Dear colleague,

When you determine an overlay from two biased grating cells, the same two readings have to supply both the overlay and the unknown sensitivity of the target. The difference of the readings fades as the bias goes to zero, their sum fades as the bias approaches a quarter of the pitch, and you need both. I derive below the variance of the measured overlay and the bias that makes it least, and then evaluate them for a bonded wafer pair.

\paragraph{Premises and conventions.}
Each cell contains two line gratings of the same pitch $P$, one above and one below the bonding interface. The overlay $\mathrm{OV}$ is the unintended displacement of the lower grating relative to the upper one, counted positive along the axis $x$ perpendicular to the lines. In one cell the lower grating carries an additional programmed displacement $+d$, and in the other $-d$. I call $d$ the bias and work with the phases
\begin{equation}
o=\frac{2\pi\,\mathrm{OV}}{P},\qquad b=\frac{2\pi d}{P}.
\label{eq:phases}
\end{equation}
The derivation rests on four premises.

First, the light arrives at normal incidence, each grating is mirror symmetric, and each first diffraction order is the sum of two waves. One is diffracted once by the upper grating. The other is diffracted once by the lower grating and crosses the upper one in zeroth order.

Second, the two cells have the same overlay, the same layer stack and the same illumination, and their biases have the programmed values.

Third, the reading of each cell is the intensity of the order $+1$ minus that of the order $-1$, and it carries additive Gaussian noise of zero mean and standard deviation $\sigma$. The noise is independent between the cells, and $\sigma$ does not depend on the overlay or on the bias.

Fourth, the noise is small enough for an expansion in its powers. I shall put this condition into a formula once the relevant variances are defined. Angular brackets denote averages over the noise.

\paragraph{The signal of a cell.}
Put the origin of $x$ on a mirror plane of the upper grating, and write any periodic profile as a sum of harmonics $\exp(2\pi i m x/P)$. Displacing a profile by $x_0$ replaces $x$ by $x-x_0$, which multiplies its $m$th coefficient by $\exp(-im\theta)$, with $\theta=2\pi x_0/P$. Without a displacement, mirror symmetry makes the amplitudes of the orders $+1$ and $-1$ equal. By the first premise the two amplitudes for a displaced lower grating are therefore, apart from a common phase,
\begin{equation}
E_{\pm1}=r_1+r_2\,e^{i(\varphi\mp\theta)} .
\end{equation}
Here $r_1$ and $r_2$ are the moduli of the two waves, and $\varphi$ is their phase difference at zero displacement. In units in which the intensity is $|E|^2$, the two orders have the intensities $r_1^2+r_2^2+2r_1r_2\cos(\varphi\mp\theta)$. Their difference, the asymmetry, is
\begin{equation}
2r_1r_2\left[\cos(\varphi-\theta)-\cos(\varphi+\theta)\right]=K\sin\theta,
\qquad K=4r_1r_2\sin\varphi .
\end{equation}
The sensitivity $K$ contains the properties of the stack and does not depend on the displacement. I take it to be nonzero, with unknown size and sign. By the second premise the two cells share $K$ and have $\theta=o\pm b$, so your readings are
\begin{equation}
A_\pm=K\sin(o\pm b)+n_\pm ,
\label{eq:readings}
\end{equation}
with $\langle n_\pm\rangle=0$, $\langle n_\pm^2\rangle=\sigma^2$ and $\langle n_+n_-\rangle=0$.

The symmetries of these readings fix the ranges of the phases. Adding $\pi$ to $o$ has the same effect as reversing the sign of $K$, so the overlay phase is determined modulo $\pi$. I take $|o|<\pi/2$, that is $|\mathrm{OV}|<P/4$. Adding $\pi$ to $b$ can likewise be absorbed in the sign of $K$, and reversing the sign of $b$ exchanges the cells. When $b$ is a multiple of $\pi/2$, the two noise-free readings are equal or opposite and cannot determine two unknowns. It is therefore enough to consider $0<b<\pi/2$, that is $0<d<P/4$.

\paragraph{Solving for the overlay.}
By the addition theorem of the sine, half the noise-free difference of the readings is $K\cos o\,\sin b$, and half their noise-free sum is $K\sin o\,\cos b$. Dividing out the known functions of the bias, I define
\begin{equation}
X=\frac{A_+-A_-}{2\sin b},\qquad Y=\frac{A_++A_-}{2\cos b}.
\label{eq:XY}
\end{equation}
Without noise, $X=K\cos o$ and $Y=K\sin o$. The sensitivity cancels in the ratio, and the estimate of the overlay phase is
\begin{equation}
\hat o=\arctan\frac{Y}{X}
=\arctan\left[\tan b\;\frac{A_++A_-}{A_+-A_-}\right],
\label{eq:estimate}
\end{equation}
with the principal branch of the arctangent. Together with the corresponding estimate of $K$, this value reproduces both readings without residual. It thus maximises the Gaussian likelihood, which decreases with the sum of the squared residuals.

\paragraph{Carrying the noise through.}
Let $\rho=\sigma/|K|$ be the relative noise. Inserting \eqref{eq:readings} into \eqref{eq:XY} gives $X=K(\cos o+\xi)$ and $Y=K(\sin o+\eta)$, where
\begin{equation}
\xi=\frac{1}{K}\,\frac{n_+-n_-}{2\sin b},\qquad \eta=\frac{1}{K}\,\frac{n_++n_-}{2\cos b}.
\end{equation}
The sum and the difference of the two noise terms each have the variance $2\sigma^2$. Their covariance is $\langle n_+^2\rangle-\langle n_-^2\rangle$, which vanishes because the two cells are equally noisy. Hence
\begin{equation}
\langle\xi^2\rangle=\frac{\rho^2}{2\sin^2 b},\qquad
\langle\eta^2\rangle=\frac{\rho^2}{2\cos^2 b},\qquad
\langle\xi\eta\rangle=0 .
\label{eq:xieta}
\end{equation}
Raising the bias thus makes $X$ more precise and $Y$ less precise.

The estimate is the direction of the line from the origin through the point $(X,Y)$, so I resolve the noise along and across the true direction. In complex notation,
\begin{equation}
X+iY=Ke^{io}\,(1+p+iq),
\end{equation}
where $p+iq=(\xi+i\eta)e^{-io}$, or
\begin{equation}
p=\xi\cos o+\eta\sin o,\qquad q=\eta\cos o-\xi\sin o .
\end{equation}
Arguments add when complex numbers are multiplied, and the real factor $K$ contributes $0$ or $\pi$. The error of the estimate is therefore, modulo $\pi$,
\begin{equation}
\hat o-o=\arctan\frac{q}{1+p}.
\label{eq:error}
\end{equation}
To first order, $q$ is the error of the phase. To the same order, $p$ is the relative error of the sensitivity, since the modulus of $X+iY$ is $|K|(1+p)$ plus terms of second order.

From \eqref{eq:xieta}, the variance of $q$ is
\begin{equation}
V_q=\frac{\rho^2}{2}\left[\frac{\cos^2 o}{\cos^2 b}+\frac{\sin^2 o}{\sin^2 b}\right].
\label{eq:twoterms}
\end{equation}
For $0<|o|<\pi/2$ the first term diverges as $b\to\pi/2$ and the second as $b\to0$, so a minimum lies in between. The common denominator of the two terms is $\sin^2b\,\cos^2b=\tfrac14\sin^22b$. The half-angle formulas turn the numerator into
\begin{equation}
\cos^2o\,\sin^2b+\sin^2o\,\cos^2b=\tfrac12\left(1-\cos2o\,\cos2b\right).
\end{equation}
For the variance $V_p$ of $p$, the factors $\cos^2o$ and $\sin^2o$ change places, which reverses the sign of $\cos2o$. The covariance $C=\langle pq\rangle$ equals $\sin o\,\cos o\,(\langle\eta^2\rangle-\langle\xi^2\rangle)$. The three second moments are then
\begin{equation}
\begin{aligned}
V_q&=\rho^2\,\frac{1-\cos2o\,\cos2b}{\sin^22b},\\
V_p&=\rho^2\,\frac{1+\cos2o\,\cos2b}{\sin^22b},\\
C&=-\rho^2\,\frac{\sin2o\,\cos2b}{\sin^22b}.
\end{aligned}
\label{eq:moments}
\end{equation}

The fourth premise can now be stated as
\begin{equation}
V_p\ll1,\qquad V_q\ll1,\qquad \sqrt{V_q}\ll\frac{\pi}{2}-|o| .
\label{eq:small}
\end{equation}
The first two conditions allow me to expand \eqref{eq:error} in $p$ and $q$. The third keeps the estimate away from the ends of the principal branch. The leading term of the expansion is $q$, and so, to order $\sigma^2$,
\begin{equation}
\mathrm{Var}(\hat o)=\frac{\sigma^2}{K^2}\,F(o,b),\qquad
F(o,b)=\frac{1-\cos2o\,\cos2b}{\sin^22b}.
\label{eq:variance}
\end{equation}
By \eqref{eq:phases}, the standard deviation of the overlay as a length is
\begin{equation}
\sigma_{\mathrm{OV}}=\frac{P}{2\pi}\,\frac{\sigma}{|K|}\,\sqrt{F(o,b)} .
\label{eq:length}
\end{equation}

\paragraph{The same variance as a lower bound.}
To see whether you could gain by processing the readings differently, I use the Cram\'er--Rao theorem. For a smooth likelihood and an estimator whose mean equals the true parameter, it bounds the variance from below by the corresponding diagonal element of the inverse Fisher matrix. For independent Gaussian noise of fixed variance, the Fisher matrix is $J^{\mathsf T}J/\sigma^2$, where $J$ holds the derivatives of the mean readings with respect to $o$ and $K$:
\begin{equation}
J=\begin{pmatrix}K\cos(o+b)&\sin(o+b)\\ K\cos(o-b)&\sin(o-b)\end{pmatrix},
\qquad \det J=-K\sin2b .
\end{equation}
Inverting the two-by-two matrix gives
\begin{equation}
\sigma^2\left[(J^{\mathsf T}J)^{-1}\right]_{oo}
=\sigma^2\,\frac{\sin^2(o+b)+\sin^2(o-b)}{K^2\sin^22b}.
\end{equation}
The numerator of the fraction equals $1-\cos2o\,\cos2b$, so the bound coincides with \eqref{eq:variance}. At leading order, no estimator free of mean error extracts more from the two readings than \eqref{eq:estimate} does.

If you knew $K$, the bound would instead be the reciprocal of the $oo$ element of the Fisher matrix itself, namely $\sigma^2/[K^2(1+\cos2o\,\cos2b)]$. For $|o|<\pi/4$ this decreases steadily as $b$ goes to zero. In that range the optimum at a finite bias is thus a consequence of having to find $K$ from the same data.

\paragraph{The best bias.}
By the best bias I mean the one that minimises the leading-order variance \eqref{eq:variance}. Since $K$ and $\sigma$ do not depend on the bias, it suffices to minimise $F$ at fixed $o$. Take $0<|o|<\pi/2$ and write
\begin{equation}
u=\cos2b,\qquad c=\cos2o,\qquad s=|\sin2o| ,
\end{equation}
so that $c^2+s^2=1$ and $s>0$. As $b$ runs from $0$ to $\pi/2$, the variable $u$ falls monotonically from $1$ to $-1$. In these variables,
\begin{equation}
F=\frac{1-cu}{1-u^2},\qquad
\frac{\partial F}{\partial u}=-\frac{cu^2-2u+c}{(1-u^2)^2}.
\end{equation}
For $c\neq0$ the derivative vanishes at $u=(1\pm s)/c$. The product of these roots is one, and the root inside the allowed interval is
\begin{equation}
u_*=\frac{1-s}{c}=\frac{c}{1+s},\qquad u_*^2=\frac{1-s}{1+s}<1 .
\label{eq:ustar}
\end{equation}
The form $c/(1+s)$ also covers $c=0$, where the derivative vanishes at $u=0$.

To prove that this is the global minimum, I subtract $(1+s)/2$ from $F$ and put the result over the denominator $1-u^2$. The numerator is
\begin{equation}
\frac{1-s}{2}-cu+\frac{1+s}{2}\,u^2=\frac{1+s}{2}\,(u-u_*)^2 ,
\end{equation}
where the equality follows from \eqref{eq:ustar}. Therefore
\begin{equation}
F=\frac{1+s}{2}\left[1+\frac{(u-u_*)^2}{1-u^2}\right].
\label{eq:square}
\end{equation}
The second term in the bracket is zero at $u_*$ and positive elsewhere in the interval, so the minimum is global and unique.

It remains to express $u_*$ through the overlay phase. We have $c=\cos^2|o|-\sin^2|o|$ and $1+s=(\cos|o|+\sin|o|)^2$. Cancelling the common factor gives $u_*=(1-\tan|o|)/(1+\tan|o|)$, which by the subtraction theorem is the tangent of $\pi/4-|o|$. The best bias phase $b_*$ and the least variance are thus
\begin{equation}
\cos2b_*=\tan\left(\frac{\pi}{4}-|o|\right),\qquad
\mathrm{Var}(\hat o)_{\min}=\frac{\sigma^2}{K^2}\,\frac{1+|\sin2o|}{2}.
\label{eq:result}
\end{equation}
Because $\tan^2b=(1-u)/(1+u)$, the same condition reads $\tan^2b_*=\tan|o|$. The bias to put on your mask is then
\begin{equation}
d_*=\frac{P}{2\pi}\arctan\sqrt{\tan\frac{2\pi|\mathrm{OV}|}{P}} .
\label{eq:dstar}
\end{equation}
It depends on the pitch and on the magnitude of the overlay, and you need neither $K$ nor $\sigma$ to compute it.

For $0<|o|<\pi/4$ the number $\tan|o|$ lies between zero and one, and its square root lies between that number and one. In this range, therefore,
\begin{equation}
|\mathrm{OV}|<d_*<\frac{P}{8}.
\label{eq:bracket}
\end{equation}
At the two ends of this interval $u=c$ and $u=0$, and both give $F=1$. The bias $P/8$ gives $F=1$ whatever the overlay. Since the least value of $F$ exceeds $1/2$, optimising the bias improves the standard deviation over that choice by a factor smaller than $\sqrt2$.

\paragraph{Choosing the bias before the overlay is known.}
Suppose you have a specification $|o|\le o_m$, with $0<o_m<\pi/4$, and want the largest variance within it to be as small as possible. For any bias, the largest $F$ is at least $F(o_m,b)$, which by \eqref{eq:square} is at least $(1+\sin2o_m)/2$. Now choose the bias $b_*$ that belongs to $o_m$. It has $\cos2b_*>0$, so $F$ increases with $|o|$, and its largest value occurs at $o_m$ and equals that lower bound. You should therefore insert the specification limit into \eqref{eq:dstar}.

If instead $\pi/4\le o_m<\pi/2$, the specification includes $o=\pi/4$, where $F=1/\sin^22b\ge1$. The bias $P/8$ attains $F=1$ throughout and is then the best choice by the same criterion.

Equation \eqref{eq:square} also tells you how far you may depart from the optimum. The variance exceeds its minimum by no more than a fraction $\varepsilon$ when $(u-u_*)^2\le\varepsilon(1-u^2)$. This quadratic inequality holds between the roots
\begin{equation}
u_\pm=\frac{u_*\pm\sqrt{\varepsilon\,(1+\varepsilon-u_*^2)}}{1+\varepsilon}.
\label{eq:window}
\end{equation}
Both lie inside the allowed interval, because the inequality is satisfied at $u_*$ and violated at $u=\pm1$. The corresponding biases are $(P/4\pi)\arccos u_\pm$, and $u_+$ gives the smaller one.

\paragraph{The next order in the noise.}
You can check the fourth premise quantitatively by carrying the expansion of \eqref{eq:error} to third order:
\begin{equation}
\hat o-o=q-pq+p^2q-\tfrac13q^3+\dots
\end{equation}
At fixed $o$ and $b$, noise values large enough to spoil the expansion or to cross the end of the branch lie in Gaussian tails, whose probability vanishes faster than any power of $\rho$. The error itself is bounded by $\pi$, so these values contribute nothing to the series in $\rho$.

Moments of odd total degree in $p$ and $q$ vanish. The mean error is therefore
\begin{equation}
\langle\hat o-o\rangle=-C+O(\rho^4).
\label{eq:mean}
\end{equation}
The terms of even degree in the squared error are $q^2+3p^2q^2-\tfrac23q^4$, up to fourth order. For jointly Gaussian variables of zero mean, Isserlis' theorem gives $\langle p^2q^2\rangle=V_pV_q+2C^2$ and $\langle q^4\rangle=3V_q^2$. Averaging and subtracting the square of the mean error, I obtain
\begin{equation}
\mathrm{Var}(\hat o)=V_q\,(1+\Delta)+O(\rho^6),\qquad
\Delta=3V_p+\frac{5C^2}{V_q}-2V_q .
\label{eq:delta}
\end{equation}
The Cauchy--Schwarz inequality $C^2\le V_pV_q$ implies $|\Delta|\le8V_p+2V_q$, so the conditions \eqref{eq:small} make this relative correction small.

At the best bias, \eqref{eq:ustar} gives $1-cu_*=s$ and $(1-u_*^2)/2=s/(1+s)$. The moments \eqref{eq:moments} then yield
\begin{equation}
V_p=\frac{\rho^2}{2}\,\frac{(2-s)(1+s)}{s},\qquad |C|=\frac{\rho^2}{2}\,|\cos2o| .
\end{equation}
The condition $V_p\ll1$ thus requires $\rho^2\ll|\sin2o|$. This matters as the overlay goes to zero: \eqref{eq:dstar} then gives $b_*\simeq\sqrt{|o|}$, the difference of the readings shrinks with the bias, and at fixed noise $V_p$ grows without bound. At $o=0$ itself, $F=1/(1+u)$ has no minimum inside the allowed interval. Under the first three premises, the bias $b_*$ minimises the leading-order variance \eqref{eq:variance} for $0<|o|<\pi/2$. Where \eqref{eq:small} holds at $b_*$, the variance at that bias is given by \eqref{eq:result} up to the small relative correction $\Delta$.

\paragraph{A bonded wafer pair.}
Take a bonding overlay of 50 nm on a pitch of 1000 nm. For the noise I assume the model value $\sigma/|K|=0.01$. The standard deviations and noise corrections below belong to this model, whereas the best bias and the factors $F$ do not depend on the assumed value.

The overlay phase is $o=0.3142$ rad, which lies below $\pi/4$. Equation \eqref{eq:result} gives $\cos2b_*=0.5095$, hence $b_*=0.5181$ rad and
\begin{equation}
d_*=82.5\ \mathrm{nm},
\end{equation}
inside the interval \eqref{eq:bracket}. The noise-free readings at this bias are $A_+/K=0.739$ and $A_-/K=-0.203$. The table compares the optimum with four other biases, using \eqref{eq:variance}, \eqref{eq:length} and \eqref{eq:delta}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Bias & $d$ (nm) & $F$ & $\sigma_{\mathrm{OV}}$ (nm) & $\Delta$ (\%) \\
\hline
small & 20.0 & 3.499 & 2.98 & 2.006 \\
$|\mathrm{OV}|$ & 50.0 & 1.000 & 1.59 & 0.218 \\
$d_*$ & 82.5 & 0.794 & 1.42 & 0.052 \\
$P/8$ & 125.0 & 1.000 & 1.59 & 0.010 \\
large & 200.0 & 4.789 & 3.48 & -0.046 \\
\hline
\end{tabular}
\end{center}

At the optimum, the relative error of the sensitivity is $\sqrt{V_p}=0.0138$ and the phase error is $\sqrt{V_q}=0.00891$ rad, so the conditions \eqref{eq:small} are met. The mean error \eqref{eq:mean}, converted to a length, is 0.0064 nm, less than a hundredth of the standard deviation. Averaging the full estimate \eqref{eq:estimate} numerically over the two Gaussian noise distributions gives a standard deviation of 1.4184 nm, against 1.4181 nm from the leading order; the correction $\Delta$ accounts for the difference.

With $\varepsilon=0.1$, the window \eqref{eq:window} admits any bias from 60.3 nm to 109.0 nm. The bias of 20 nm lies outside it and gives 4.41 times the least variance. If 50 nm is your specification limit on the magnitude of the overlay, the bias of 82.5 nm is also the best choice for the worst case: the model's standard deviation then runs from 1.30 nm at zero overlay to 1.42 nm at the limit.

The figure compares the standard deviation \eqref{eq:length} at the overlay of 50 nm with those at zero overlay and at $\mathrm{OV}=P/8$, each as a function of the bias, for $P=1000$ nm and $\sigma/|K|=0.01$. The curve for 50 nm has a shallow minimum at $d_*$ and stays below the horizontal line throughout the window \eqref{eq:window}, whereas the curve for zero overlay keeps falling as the bias shrinks. All three curves meet at $d=P/8$, where $\sigma_{\mathrm{OV}}=1.59$ nm whatever the overlay and where the curve for $\mathrm{OV}=P/8$ has its minimum.

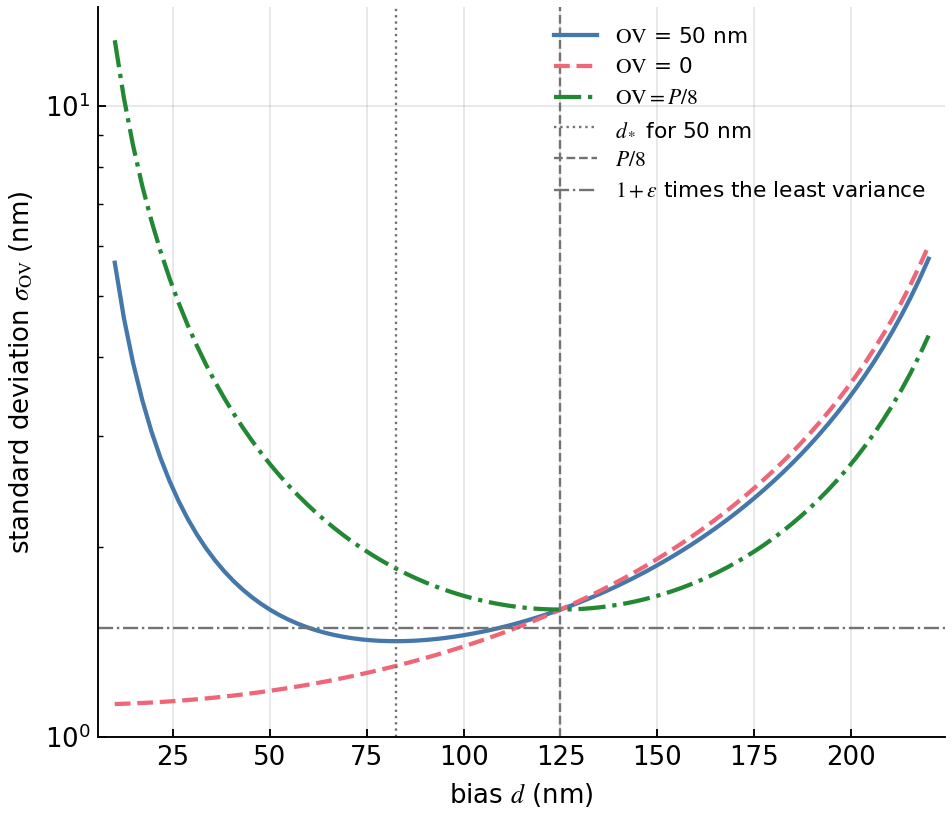

